**A wrong attempt, marked (W).** Lines (W1)–(W3) drop the logarithm of the intrawire interaction and reach a wrong attraction between two metallic wires. The premises and equations (1)–(4) are sound.

Use Hartree atomic units, keeping the electron mass $m$ explicit. Two parallel wires of radius $b$ and length $L\to\infty$, with $n_1$ electrons per unit length, have their axes a distance $D>2b$ apart. Each holds a pressureless, undamped electron fluid moving axially on a rigid positive background, with excess charge spread evenly around the surface. The temperature is zero, the interaction is unretarded, and no electrons pass between the wires.

At wave number $q>0$, call the intrawire interaction $2\Lambda(q)$ and the interwire interaction $2G(q)$. Continuity and Newton's law give, for wires A and B,

$$\delta\ddot n_A=-\frac{2n_1q^2}{m}\,(\Lambda\,\delta n_A+G\,\delta n_B),$$

and the same with A and B exchanged. The in-phase and antiphase plasmons therefore obey

$$\omega_\pm^2=s^2q^2(\Lambda\pm G),\qquad s=\sqrt{2n_1/m}.\tag{1}$$

Sum $\omega/2$ over both directions of propagation and subtract the value for separated wires:

$$\frac EL=\frac{s}{2\pi}\int_0^\infty q\left[\sqrt{\Lambda+G}+\sqrt{\Lambda-G}-2\sqrt\Lambda\right]dq.\tag{2}$$

For $G\ll\Lambda$ the bracket is

$$-\frac{G^2}{4\Lambda^{3/2}}+O\!\left(\frac{G^4}{\Lambda^{7/2}}\right).\tag{3}$$

The Fourier transform of $(r^2+z^2)^{-1/2}$ along $z$ is $2K_0(qr)$, so thin wires have $G=K_0(qD)$. Here $K_0$, and later $I_0$, are modified Bessel functions. We also need the Mellin integral

$$\int_0^\infty x^{p-1}K_0^2(x)\,dx=\frac{2^{p-3}\,\Gamma(p/2)^4}{\Gamma(p)},\qquad p>0,\tag{4}$$

which equals $1/2$ at $p=2$.

The wrong argument now runs: a logarithm varies slowly, so replace it by one.

$$\Lambda\simeq\ln(1/qb)\;\to\;1,\tag{W1}$$

$$\omega_\pm^2=s^2q^2[1\pm K_0(qD)],\tag{W2}$$

$$\frac EL=-\frac{s}{8\pi}\int_0^\infty qK_0^2(qD)\,dq=-\frac{s}{16\pi D^2}.\tag{W3}$$

**The symptom: an imaginary frequency.** In (W2), $\omega_-^2$ is negative for $qD$ below 0.457, where $K_0$ exceeds one. That interval supplies 49% of the integral in (W3); expanding the square roots first concealed it. Yet $\Lambda-G$ is proportional to the Coulomb energy of opposite charge waves on the two wires, which is the integral of a squared electric field and must be positive.

**The faulty line is (W1).** Since $K_0(qD)$ diverges logarithmically as $q\to0$, no constant $\Lambda$ keeps $\Lambda-G$ positive. The divergence comes from the $1/|z|$ tail of the Coulomb interaction, which acts within a wire as well as between wires. The attempt kept it in $G$ and removed it from $\Lambda$.

**Mending the modes.** Average $2K_0(qr)$ over the wire surfaces with Graf's addition theorem:

$$\Lambda=I_0(qb)K_0(qb),\qquad G=I_0^2(qb)K_0(qD).\tag{5}$$

For $qb\ll1$ these become $\Lambda\simeq\ln(1/qb)+\ln2-\gamma$, with Euler's constant $\gamma$, and $G\simeq K_0(qD)$. As $q\to0$ the divergences cancel in the difference:

$$\Lambda-G\to\ell\equiv\ln(D/b)>0.$$

The antiphase mode is thus stable, with $\omega_-\simeq sq\sqrt\ell$.

The scaled squared frequency $\omega_-^2/(sq)^2$ of this mode is plotted against $qD$ for $D/b$ = 10, once from (5) and once from (W2). The mended curve stays positive and levels off at $\ell$ = 2.30 for long waves. The wrong curve crosses zero at $qD$ = 0.457 and falls without bound as $q\to0$, because nothing in it cancels the logarithm of $K_0(qD)$.

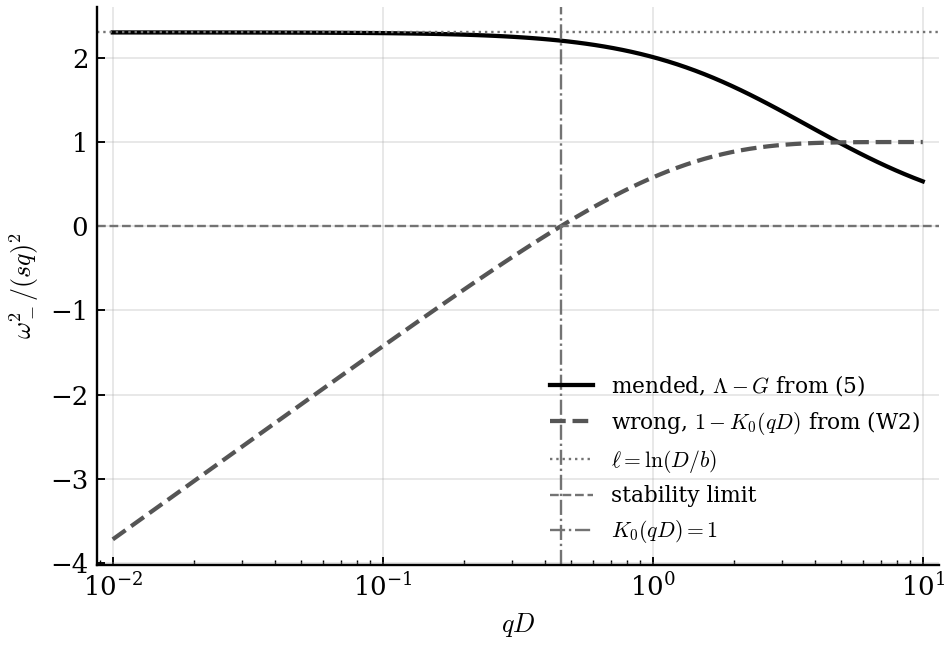

**Mending the sum.** Put $x=qD$ and take $\ell\gg1$. The weight $xK_0^2(x)$ confines the integral to $x$ of order one, where $\Lambda\simeq\ell+\ln2-\gamma-\ln x$ and $G/\Lambda$ is of order $1/\ell$. Insert (3) in (2) and expand in $1/\ell$:

$$\frac EL=-\frac{s}{8\pi D^2\ell^{3/2}}\int_0^\infty xK_0^2(x)\left[1-\frac{3(\ln2-\gamma-\ln x)}{2\ell}+O(\ell^{-2})\right]dx.$$

To leading logarithm,

$$\boxed{\frac EL\simeq-\frac{\sqrt{2n_1/m}}{16\pi D^2\,[\ln(D/b)]^{3/2}}}\tag{6}$$

The power $3/2$ has two sources: the single-wire frequency contributes $\Lambda^{1/2}$, and the squared relative coupling $(G/\Lambda)^2$ contributes $\Lambda^{-2}$.

**The constant beside the logarithm.** The logarithmic derivative of (4) at $p=2$ gives the weighted mean $\langle\ln x\rangle=\ln2-\gamma-1$. The square bracket therefore averages to $1-3/(2\ell)$. For surface charge, replacing $\ell$ by $\ell+1$ in (6) absorbs this first correction.

**The size of the error.** As a model of Na nanowires, take jellium with an assumed Wigner–Seitz radius $r_s$ of 4 bohr, an assumed $b$ of 1 nm and the free-electron mass. Then $n_1=3b^2/(4r_s^3)$ is 79.1 nm⁻¹ and $s$ is 6.33 × 10⁶ m/s. The table compares (W3) with (2), integrated numerically using (5). All values belong to the model.

| $D$ (nm) | Wrong $E/L$ (meV/nm) | $E/L$ from (2) (meV/nm) | Wrong ÷ mended | $\ell^{3/2}$ | $(\ell+1)^{3/2}$ |
|---|---|---|---|---|---|
| 10 | −0.829 | −0.169 | 4.91 | 3.49 | 6.00 |
| 30 | −0.0921 | −0.0111 | 8.27 | 6.27 | 9.23 |
| 100 | −0.00829 | −6.68 × 10⁻⁴ | 12.4 | 9.88 | 13.3 |

In each row the slip overbinds by a factor lying between the last two columns. Asymptotically the factor is $\ell^{3/2}$, which grows without bound, so no rescaling of the prefactor repairs (W3).

**What a pair sum gives instead.** For insulating chains with $\rho$ sites per unit length, interacting in pairs through $-C_6/r^6$, and $\rho D\gg1$,

$$\frac EL=-\rho^2C_6\int_{-\infty}^{\infty}\frac{dz}{(D^2+z^2)^3}=-\frac{3\pi\rho^2C_6}{8D^5}.$$

A nonlocal van der Waals functional that reduces at large separation to such a pair sum, with finite $C_6$, inherits this $D^{-5}$ law. The metallic attraction (6) then exceeds its prediction by a factor growing as $D^3/[\ln(D/b)]^{3/2}$.